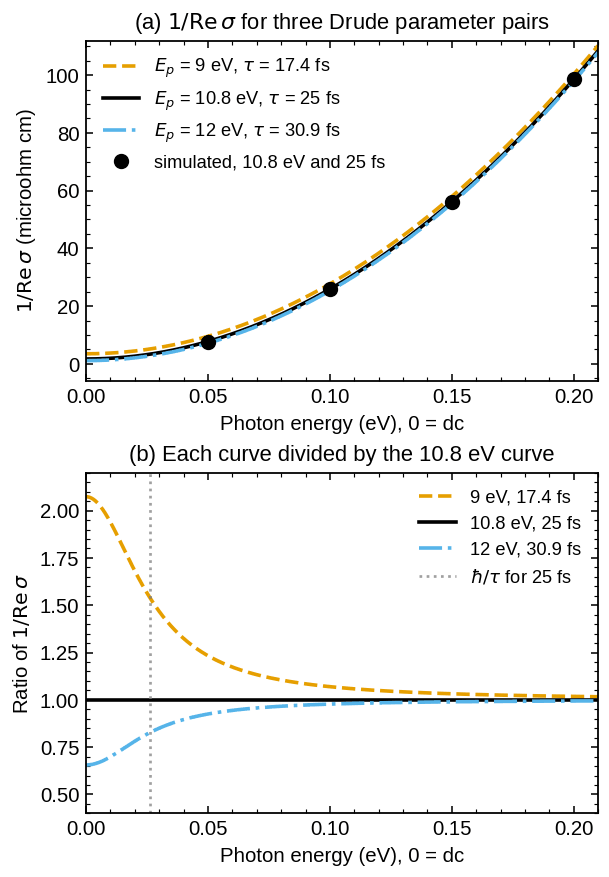

**Exercise**

Two model metals, orange and black in the figure, are made into wires of identical shape. Their dimensions are unknown, so a dc measurement gives only the ratio of their resistivities. An infrared measurement at 0.10 eV gives $1/\mathrm{Re}\,\sigma$ for both, where $\sigma$ is the conductivity.

The curves follow the Drude model,

$$\frac{1}{\mathrm{Re}\,\sigma}=\rho\left[1+\left(\frac{E\tau}{\hbar}\right)^2\right],\qquad \rho\propto\frac{1}{E_p^2\,\tau},$$

with photon energy $E$, dc resistivity $\rho$, scattering time $\tau$ and plasma energy $E_p$, which measures the ratio of carrier density to mass.

1. Find the black metal's dc resistivity in microohm cm, without reading panel (a) at its left edge.
2. At what photon energy has its $1/\mathrm{Re}\,\sigma$ doubled from the dc value? Check your answer against panel (b).
3. How much does an error of 0.01 in the infrared ratio change the resistivity found in part 1?

**Solution**

**1.** Multiply out the bracket. The term that grows as $E^2$ has a coefficient proportional to $\tau/E_p^2$. With the legend's values this is $17.4/9^2=0.215$ for orange and $25/10.8^2=0.214$ for black, equal within rounding. The two curves in panel (a) are therefore the same parabola, shifted vertically. Their separation in microohm cm is the same at every photon energy, including zero.

At 0.10 eV, the black point in panel (a) lies near 26 microohm cm, and the orange curve in panel (b) is near 1.07. The separation is

$$(1.07-1)\times 26\approx1.8\ \text{microohm cm}.$$

At zero energy the orange ratio is about 2.07, so the same separation equals $(2.07-1)\rho$. Hence

$$\rho\approx\frac{1.8}{1.07}\approx1.7\ \text{microohm cm}.$$

For this matched pair, the infrared data supply the absolute scale that the dc ratio lacks.

**2.** At 0.10 eV the energy-dependent part is $26-1.7=24.3$ microohm cm. It grows as $E^2$ and must fall to 1.7 for the total to be twice the dc value:

$$E=0.10\ \text{eV}\times\sqrt{\frac{1.7}{24.3}}\approx0.026\ \text{eV}.$$

Doubling means $E\tau/\hbar=1$, so this energy is $\hbar/\tau$. Compare it with the dotted line in panel (b), which is drawn from the scattering time alone.

**3.** An error of 0.01 shifts the separation by $0.01\times26=0.26$ microohm cm, and the resistivity by $0.26/1.07\approx0.24$ microohm cm. That is about 14% of the answer. The same error in the dc ratio would matter only by about 1%. The infrared comparison sets the precision because the difference between the metals is there a small part of a large signal.

For real copper, the method needs a partner metal with the same $\tau/E_p^2$: a mismatch of only 1% would shift the separation at 0.10 eV about as much as the error in part 3. It also needs infrared data free of surface scattering, and scattering times that are the same at dc and in the infrared.